## Wrong attempt: tangents for the edge ray

**This attempt is wrong, and so is its mask-side NA.**

I want the mask-side NA of a 4x reduction KrF lens with wafer-side NA 0.80. I assume a vacuum wavelength $\lambda$ of 248 nm and refractive index 1 on both sides. Angles are measured from the optical axis, and $M=1/4$ is the magnitude of the magnification.

I replace the lens by a flat plane at distance $s$ from the mask and $s'$ from the wafer, with $M=s'/s$. A ray from the axial mask point crosses this plane at height

$$h=s\tan\theta_{obj}=s'\tan\theta_{img}. \tag{1}$$

Hence $\tan\theta_{obj}=M\tan\theta_{img}$. With $\sin\theta_{img}=\mathrm{NA}_{wafer}$ at the edge,

$$\mathrm{NA}_{mask}=\frac{M\,\mathrm{NA}_{wafer}}{\sqrt{1-(1-M^2)\,\mathrm{NA}_{wafer}^2}},$$

which gives 0.316 **(wrong)**.

## Symptom

I test this value with a grating under axial illumination. If its first order just enters the lens, its pitch is $\lambda/\mathrm{NA}_{mask}$, or 784 nm. Reduced by $M$, it should print at 196 nm. But at the wafer the first orders arrive with sine 0.80 and interfere with the axial order at a pitch of 310 nm. The two pitches disagree.

## Faulty line

The fault is (1), which I applied at every angle. With $p=\lambda/\sin\theta_{obj}$ and $p'=\lambda/\sin\theta_{img}$, the tangent rule gives

$$\frac{p'}{p}=\sqrt{M^2+(1-M^2)\sin^2\theta_{obj}}.$$

This tends to $M$ as $\theta_{obj}\to0$ and, since $M<1$, exceeds $M$ at every larger angle. Such a lens magnifies fine gratings differently from coarse ones.

## Mended derivation

I now drop the flat plane and demand that every grating of pitch $p$ be imaged at pitch $Mp$, where pitch means the period of the scalar complex field. My premises are a thin mask, coherent axial illumination, and a rotationally symmetric lens that turns each plane wave from the mask into one plane wave at the wafer.

Take a mask transmission $a+2b\cos(2\pi x/p)$ with $a$ and $b$ nonzero. It sends out the axial order and two first orders. Matching their phase along the mask gives

$$n_{obj}\sin\theta_{obj}=\frac{\lambda}{p}.$$

By symmetry the axial order stays axial and the first orders reach the wafer at $\pm\theta_{img}$. With both first orders passed, the wafer field is a constant plus a cosine of period $\lambda/(n_{img}\sin\theta_{img})$. Setting this period equal to $Mp$,

$$n_{img}\sin\theta_{img}=\frac{\lambda}{Mp}=\frac{n_{obj}\sin\theta_{obj}}{M}.$$

As $p$ varies, the first order runs through every admitted angle, so the condition binds each ray from the axial point. For the edge ray,

$$\mathrm{NA}_{mask}=M\,\mathrm{NA}_{wafer},$$

which is 0.200 here.

## Size of the error

| Rule | Mask-side NA | Finest mask pitch admitted (nm) |
|---|---|---|
| Tangents (wrong) | 0.316 | 784 |
| Sines | 0.200 | 1240 |

The tangents overstate the mask-side NA by 58.1 percent. Scaling the angles themselves, $\theta_{obj}=M\theta_{img}$, would give 0.230, which is 14.9 percent too high. With sines, the finest admitted mask pitch images at 310 nm, equal to the interference pitch at the wafer, and the contradiction is gone.

The conversion of wafer-side NA into mask-side NA is plotted here for the sine rule and the two wrong rules, with the reduction held at 4x and the refractive index at 1 on both sides. The three curves nearly coincide at small NA, then both wrong rules rise above the straight line of the sines, the tangents most steeply. The vertical line marks the wafer-side NA of 0.80 used above.

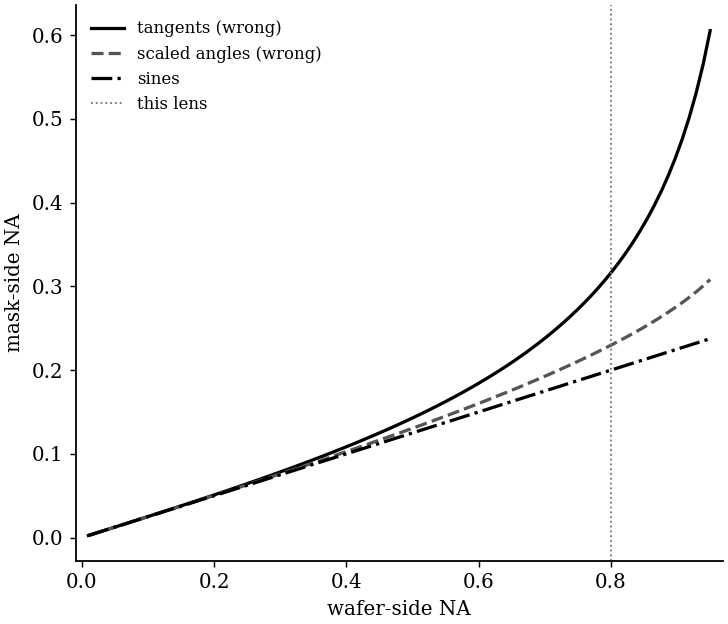

